\section*{Inferring a geminal from occupations: a model of the beryllium atom}

An antisymmetrized geminal power (AGP) places all electron pairs of a system in one two-electron function, the geminal. The coefficients of the geminal determine the orbital occupations. Here we run that relation backwards, from occupations with error bars to coefficients with error bars. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{The model and the data}

Take four electrons in five real, orthonormal spatial orbitals: $1s$, $2s$ and $2p_m$ with $m=1,2,3$. The $2s$--$2p$ near-degeneracy enters by allowing a pair to occupy $2p$ in place of $2s$. For orbital $i$ define the pair creator and the number operator
\begin{equation}
P_i^\dagger=a_{i\uparrow}^\dagger a_{i\downarrow}^\dagger,\qquad
\hat n_i=a_{i\uparrow}^\dagger a_{i\uparrow}+a_{i\downarrow}^\dagger a_{i\downarrow}.
\end{equation}
Angle brackets denote expectation values in the normalized state. The occupation $n_i=\langle\hat n_i\rangle$ lies between 0 and 2, and $\langle P_i^\dagger P_j\rangle$ with $i\ne j$ is called a pair-transfer element.

The following values are made for the exercise and rounded like the results of a calculation. Their errors are independent standard deviations.

\begin{center}
\begin{tabular}{lrr}
Quantity & Value & Error\\
\hline
Core occupation $n_{1s}$ & $1.9960$ & $0.0004$\\
Occupation $n_{2p}$ of each $2p$ orbital & $0.065$ & $0.001$\\
Valence transfer $T_v=\langle P_{2p_m}^\dagger P_{2s}\rangle$ & $-0.171$ & $0.002$\\
Core transfer $T_c=\langle P_{2p_m}^\dagger P_{1s}\rangle$ & $-0.025$ & $0.002$
\end{tabular}
\end{center}

Suppose that the state is an AGP with real, nonzero coefficients, equal for the three $2p$ orbitals. The problem is to find these coefficients, their signs and their errors, and to decide how far the data test the AGP form.

\subsection*{Step 1: project the BCS state}

The Bardeen--Cooper--Schrieffer (BCS) state is $\prod_i(u_i+v_iP_i^\dagger)|0\rangle$, where $|0\rangle$ is the vacuum. Take $u_i$ and $v_i$ real, with $u_i\ne0$.

\paragraph{Predict.} This state mixes different numbers of pairs. Which combination of $u_i$ and $v_i$ matters once the part with $N$ pairs is singled out?

\medskip
Pair creators commute, since each contains two fermion operators, and $(P_i^\dagger)^2=0$ by the Pauli principle. With $\eta_i=v_i/u_i$, each factor is therefore $u_i(1+\eta_iP_i^\dagger)=u_i\exp(\eta_iP_i^\dagger)$, and
\begin{equation}
|\mathrm{BCS}\rangle=\Big(\prod_i u_i\Big)\exp(\Gamma^\dagger)|0\rangle,\qquad
\Gamma^\dagger=\sum_i\eta_iP_i^\dagger .
\end{equation}
The operator $\Gamma^\dagger$ creates the geminal. Projection on $N$ pairs keeps the term of order $N$ in the exponential. Dropping the constant $\prod_i u_i$, which cancels from expectation values, gives the AGP:
\begin{equation}\label{eq:agp}
|N\rangle=\frac{(\Gamma^\dagger)^N}{N!}|0\rangle
=\sum_{|S|=N}\Big(\prod_{i\in S}\eta_i\Big)|S\rangle,\qquad
|S\rangle=\prod_{i\in S}P_i^\dagger|0\rangle .
\end{equation}
The sum runs over sets $S$ of $N$ distinct orbitals. Each set arises in $N!$ orders, which cancels the factorial. Every determinant $|S\rangle$ has seniority zero, meaning that no orbital is singly occupied.

\subsection*{Step 2: norm, occupations and transfers}

\paragraph{Predict.} The determinants $|S\rangle$ are orthonormal. Which sets contribute to the norm, which to $n_i$, and which to $\langle P_i^\dagger P_j\rangle$?

\medskip
Put $x_i=\eta_i^2$. Every set contributes its squared amplitude to the squared norm:
\begin{equation}\label{eq:norm}
\langle N|N\rangle=\sum_{|S|=N}\prod_{i\in S}x_i=e_N .
\end{equation}
This is the elementary symmetric polynomial of degree $N$ in the $x_i$, with $e_0=1$. Let superscripts list orbitals omitted from the polynomial. A set containing $i$ supplies two electrons to that orbital, a factor $x_i$, and $N-1$ factors from other orbitals. Hence
\begin{equation}\label{eq:occ}
n_i=\frac{2x_i\,e_{N-1}^{(i)}}{e_N},\qquad \sum_i n_i=2N .
\end{equation}
The sum rule follows because $\sum_i x_ie_{N-1}^{(i)}$ counts each set $N$ times.

For $i\ne j$, the operator $P_i^\dagger P_j$ gives zero unless $j$ is filled and $i$ is empty. It then moves the pair without a change of sign. The other $N-1$ pairs avoid both orbitals and are the same in bra and ket, so
\begin{equation}\label{eq:transfer}
\langle P_i^\dagger P_j\rangle=\frac{\eta_i\eta_j\,e_{N-1}^{(i,j)}}{e_N}\qquad(i\ne j).
\end{equation}
Occupations depend on the squares of the coefficients, whereas transfers also carry their relative signs.

\subsection*{Step 3: specialize to four electrons}

\paragraph{Predict.} There are three coefficients, $\eta_{1s}$, $\eta_{2s}$ and $\eta_{2p}$. How many independent numbers can be inferred?

\medskip
Two. Multiplying every $\eta_i$ by a common factor multiplies the state \eqref{eq:agp} by a constant and changes no expectation value. Fix this freedom by writing
\begin{equation}
\eta_{2s}=1,\qquad \eta_{2p}=\lambda,\qquad \eta_{1s}=1/\tau,\qquad y=\lambda^2,\qquad t=\tau^2 .
\end{equation}
For $N=2$ there are ten determinants in four classes. The table gives their amplitudes in $\tau|2\rangle$, the number $K$ of pairs missing from $1s$, and the number $W$ of pairs in the $2p$ shell.

\begin{center}
\begin{tabular}{lcccc}
Class & Determinants & Amplitude & $K$ & $W$\\
\hline
$1s^2\,2s^2$ & 1 & $1$ & 0 & 0\\
$1s^2\,2p_m^2$ & 3 & $\lambda$ & 0 & 1\\
$2s^2\,2p_m^2$ & 3 & $\lambda\tau$ & 1 & 1\\
$2p_m^2\,2p_{m'}^2$, $m<m'$ & 3 & $\lambda^2\tau$ & 1 & 2
\end{tabular}
\end{center}

Thus $\lambda$ measures the $2s^2\to2p^2$ mixing, and $\tau$ controls the emptying of the core. Each determinant has probability $t^Ky^W/D$, where \eqref{eq:norm} gives
\begin{equation}\label{eq:D}
D=t\,e_2=1+3y+3ty+3ty^2 .
\end{equation}
Equations \eqref{eq:occ} and \eqref{eq:transfer} become
\begin{equation}\label{eq:beocc}
n_{1s}=\frac{2(1+3y)}{D},\qquad
n_{2s}=\frac{2(1+3ty)}{D},\qquad
n_{2p}=\frac{2y(1+t+2ty)}{D},
\end{equation}
\begin{equation}\label{eq:betransfer}
T_v=\frac{\lambda(1+2ty)}{D},\qquad
T_c=\frac{\lambda\tau(1+2y)}{D}.
\end{equation}

\subsection*{Step 4: invert the occupations}

Express the two measured occupations through the means of $K$ and $W$:
\begin{equation}\label{eq:kw}
k=\langle K\rangle=1-\tfrac12n_{1s},\qquad w=\langle W\rangle=\tfrac32n_{2p}.
\end{equation}
The data give $k=0.0020$ and $w=0.0975$.

\paragraph{Predict.} Can $t$ be eliminated? Try treating the determinants with a filled core and those with an empty core separately.

\medskip
The core is filled with probability $1-k$. The two classes concerned have weights in the ratio $1:3y$, so their mean $W$ is $3y/(1+3y)$. The core is empty with probability $k$. Those two classes have weights in the ratio $1:y$, and their mean $W$ is $(1+2y)/(1+y)$. Neither ratio contains $t$, and
\begin{equation}\label{eq:wmix}
w=(1-k)\frac{3y}{1+3y}+k\,\frac{1+2y}{1+y}.
\end{equation}
Clearing denominators gives
\begin{equation}
Ay^2+By-(w-k)=0,\qquad A=3(1+k-w),\qquad B=3+2(k-2w) .
\end{equation}
For positive $t$ and $y$, both $n_{1s}$ and $n_{2s}$ lie strictly between 0 and 2. The sum rule gives $n_{2s}=2(1+k-w)$, so admissible data must satisfy $0<k<1$ and $k<w<1+k$. Ours do. Under these conditions $A>0$ and the product of the roots, $-(w-k)/A$, is negative: there is one positive root. With $y$ known, $t$ follows from the odds of an empty core, $k/(1-k)=3ty(1+y)/(1+3y)$. The unique solution is
\begin{equation}\label{eq:inverse}
y=\sqrt{\Big(\frac{B}{2A}\Big)^2+\frac{w-k}{A}}-\frac{B}{2A},\qquad
t=\frac{k(1+3y)}{3(1-k)\,y(1+y)}.
\end{equation}
Numerically, $y=0.0352$ and $t=0.0202$.

\paragraph{Predict.} Four choices of sign for $\lambda$ and $\tau$ give these occupations. Which one fits the transfers?

\medskip
By \eqref{eq:betransfer}, $T_v$ has the sign of $\lambda$ and $T_c$ has the sign of $\lambda\tau$. Both data are negative, so
\begin{equation}
\lambda=-0.1877,\qquad \tau=0.142.
\end{equation}
The model's geminal has $\eta_{1s}:\eta_{2s}:\eta_{2p}=7.0:1:(-0.188)$. The determinant $1s^22s^2$ carries $90.3\,\%$ of the probability, and the three determinants $1s^22p_m^2$ together carry $9.5\,\%$.

\subsection*{Step 5: carry the errors through}

We propagate errors to first order. Equation \eqref{eq:kw} turns the tabulated errors into $\sigma_k=\tfrac12\sigma(n_{1s})=0.0002$ and $\sigma_w=\tfrac32\sigma(n_{2p})=0.0015$, which are independent.

\paragraph{Predict.} The relative error of $n_{1s}$ is $0.02\,\%$, and that of $n_{2p}$ is $1.5\,\%$. Will $\tau$ or $\lambda$ have the smaller relative error?

\medskip
Since $D$ is the sum of $t^Ky^W$ over determinants, differentiation with respect to $\ln t$ inserts a factor $K$, and differentiation with respect to $\ln y$ inserts a factor $W$. Therefore $k=\partial\ln D/\partial\ln t$ and $w=\partial\ln D/\partial\ln y$. Differentiating again produces covariances, for example $\partial k/\partial\ln y=\langle KW\rangle-kw$. The Jacobian is thus the covariance matrix $C$ of $K$ and $W$ in the state itself:
\begin{equation}\label{eq:jac}
\begin{pmatrix}\delta k\\ \delta w\end{pmatrix}
=C\begin{pmatrix}\delta\ln t\\ \delta\ln y\end{pmatrix},\qquad
C=\begin{pmatrix}C_{KK}&C_{KW}\\ C_{KW}&C_{WW}\end{pmatrix}.
\end{equation}
Put $r=y/(1+y)$, so that the class with $W=2$ has probability $kr$. Then $\langle K^2\rangle=k$, $\langle KW\rangle=k(1+r)$ and $\langle W^2\rangle=w+2kr$, which give
\begin{equation}
C_{KK}=k(1-k),\qquad C_{KW}=k(1+r-w),\qquad C_{WW}=w(1-w)+2kr .
\end{equation}
No nonzero linear combination of $K$ and $W$ is constant over the four classes. Every such combination has positive variance, so $C$ is positive definite and $\Delta=C_{KK}C_{WW}-C_{KW}^2>0$. Inverting \eqref{eq:jac} gives the error covariance matrix of $(\ln t,\ln y)$:
\begin{equation}\label{eq:sigma}
\Sigma=C^{-1}\begin{pmatrix}\sigma_k^2&0\\0&\sigma_w^2\end{pmatrix}C^{-1},\qquad
C^{-1}=\frac1\Delta\begin{pmatrix}C_{WW}&-C_{KW}\\-C_{KW}&C_{KK}\end{pmatrix}.
\end{equation}
Because $\ln|\tau|=\tfrac12\ln t$ and $\ln|\lambda|=\tfrac12\ln y$,
\begin{equation}
\frac{\sigma_\tau}{|\tau|}=\frac{\sqrt{C_{WW}^2\sigma_k^2+C_{KW}^2\sigma_w^2}}{2\Delta},\qquad
\frac{\sigma_\lambda}{|\lambda|}=\frac{\sqrt{C_{KW}^2\sigma_k^2+C_{KK}^2\sigma_w^2}}{2\Delta}.
\end{equation}
With $C_{KK}=0.00200$, $C_{KW}=0.00187$ and $C_{WW}=0.0881$, the result is
\begin{equation}\label{eq:result}
\lambda=-0.1877\pm0.0016,\qquad \tau=0.142\pm0.007.
\end{equation}
The errors of $\ln t$ and $\ln y$ have correlation coefficient $\Sigma_{12}/\sqrt{\Sigma_{11}\Sigma_{22}}=-0.28$.

The better determined parameter is $\lambda$, with a relative error of $0.88\,\%$ against $5.2\,\%$ for $\tau$. Equation \eqref{eq:inverse} shows why: at fixed $y$, $t$ is proportional to $k/(1-k)$. What counts is the deficit of $n_{1s}$ from 2, and that deficit has a relative error of $10\,\%$.

\paragraph{Predict.} Suppose that $n_{2s}$ had been supplied in place of $n_{1s}$, with an independent error equal to that of $n_{2p}$. The sum rule makes the two choices algebraically equivalent. Are they equally informative?

\medskip
They are not. Now $k=\tfrac12n_{2s}+\tfrac32n_{2p}-1$, so
\begin{equation}
\sigma_k'=\tfrac12\sqrt{\sigma(n_{2s})^2+9\,\sigma(n_{2p})^2}=0.0016.
\end{equation}
The same $k$ would lie less than two standard deviations from zero. At that level the occupations alone would not distinguish the state from one with a permanently filled core, the limit $\tau\to0$.

\subsection*{Step 6: test the model}

The magnitudes of $T_v$ and $T_c$ have not been used, so they can check the inferred geminal. Taking logarithms in \eqref{eq:betransfer} and differentiating with respect to $(\ln t,\ln y)$ gives the gradients
\begin{equation}
g_v=\begin{pmatrix}\dfrac{2ty}{1+2ty}-k\\[2ex] \dfrac12+\dfrac{2ty}{1+2ty}-w\end{pmatrix},\qquad
g_c=\begin{pmatrix}\dfrac12-k\\[2ex] \dfrac12+\dfrac{2y}{1+2y}-w\end{pmatrix}.
\end{equation}
Each predicted transfer $T$ has variance $T^2g^{\mathsf T}\Sigma g$, with $\Sigma$ from \eqref{eq:sigma}. The predictions are
\begin{equation}
T_v=-0.1697\pm0.0012,\qquad T_c=-0.0258\pm0.0013.
\end{equation}
Prediction and datum have independent errors, so their variances add. The differences amount to $0.56$ and $0.34$ combined standard deviations. Both are below one.

\paragraph{Predict.} Does this agreement establish that the state is an AGP?

\medskip
Give the four classes free real amplitudes $c_1,\dots,c_4$, in the order of the table, with $c_1^2+3(c_2^2+c_3^2+c_4^2)=1$. Counting the pair moves as in Step 2 gives
\begin{equation}
T_v=c_1c_2+2c_3c_4,\qquad T_c=c_1c_3+2c_2c_4 .
\end{equation}
The AGP amplitudes obey $c_1c_4=c_2c_3$. A rival state that violates this relation is
\begin{equation}
c_1=\sqrt{1-w},\qquad c_2=-\sqrt{\frac{w-k}{3}},\qquad c_3=-\sqrt{\frac k3},\qquad c_4=0 .
\end{equation}
It has the same $k$ and $w$, and hence the same occupations. Its transfers are $T_v=-0.1695$ and $T_c=-0.0245$, each within one tabulated error of the datum.

The occupation $n_{2p}$ is varied in the figure at fixed $n_{1s}=1.9960$, and $T_c$ is plotted for the AGP and for the rival state with the same occupations. At the tabulated $n_{2p}=0.065$ the two differ by only $0.0013$, less than the error $0.002$ of the datum. They separate as the $2p$ shell fills: the AGP value hardly changes, while that of the rival shrinks in magnitude.

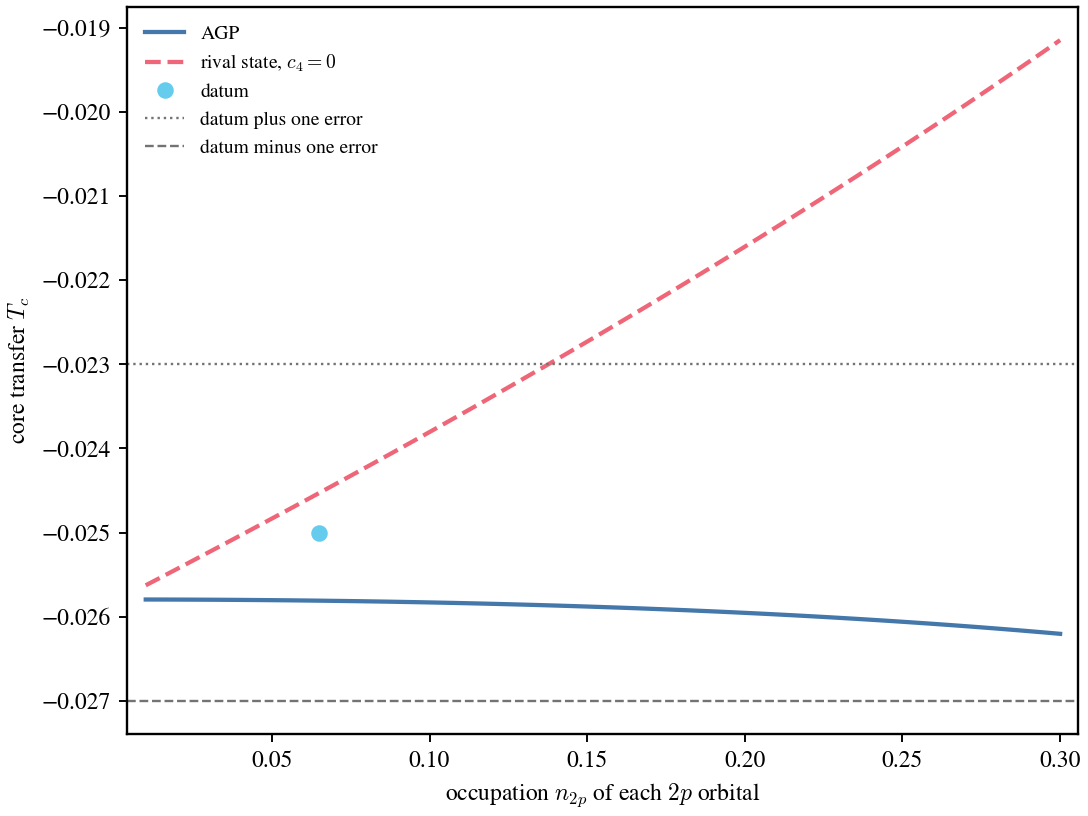

The data are therefore consistent with an AGP but do not single out that form. Within the AGP model they fix the coefficients uniquely, up to a common factor, at the values \eqref{eq:result}. The probability $kr=0.000068$ of finding both pairs in the $2p$ shell then follows from the AGP relation $c_1c_4=c_2c_3$, since the rival state fits the same data with that probability equal to zero.